# Which mobility corrections matter for my transistor?

**Q.** My oxide transistor has a 20 µm channel and contacts of 30 Ω cm. The figure has no curve for that. Which corrections do I need?

**A.** You can use the blue curve if your gate capacitance is near 34.5 nF/cm² and your source-end mobility near 10 cm²/Vs, as drawn. These set the channel's resistance per length, and contacts matter relative to the channel. Three times the blue curve's contact resistance at 20 µm then acts like the blue case at 20/3 ≈ 7 µm. Read the mobility there. With twice the capacitance, halve that length.

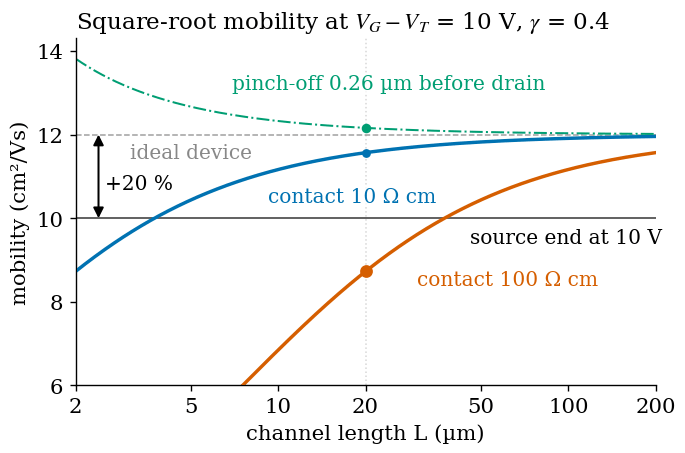

At 7 µm you should find a loss of roughly 10% from the dashed line. Compare the other two effects:

- **Mobility rising with gate voltage:** the black arrow, +20% at every length.
- **Early pinch-off:** the teal dot, about +1% at your length. Ignore it here, but not at 2 µm.

So correct the first two together. Dividing your raw value by 1.2 alone would leave it about 10% too low.

These are model curves for 10 V above threshold, with constant contact resistance, a stable threshold and mobility following local overdrive to the power $\gamma=0.4$. Measure $\gamma$ for your device; the 20% is $\gamma/2$.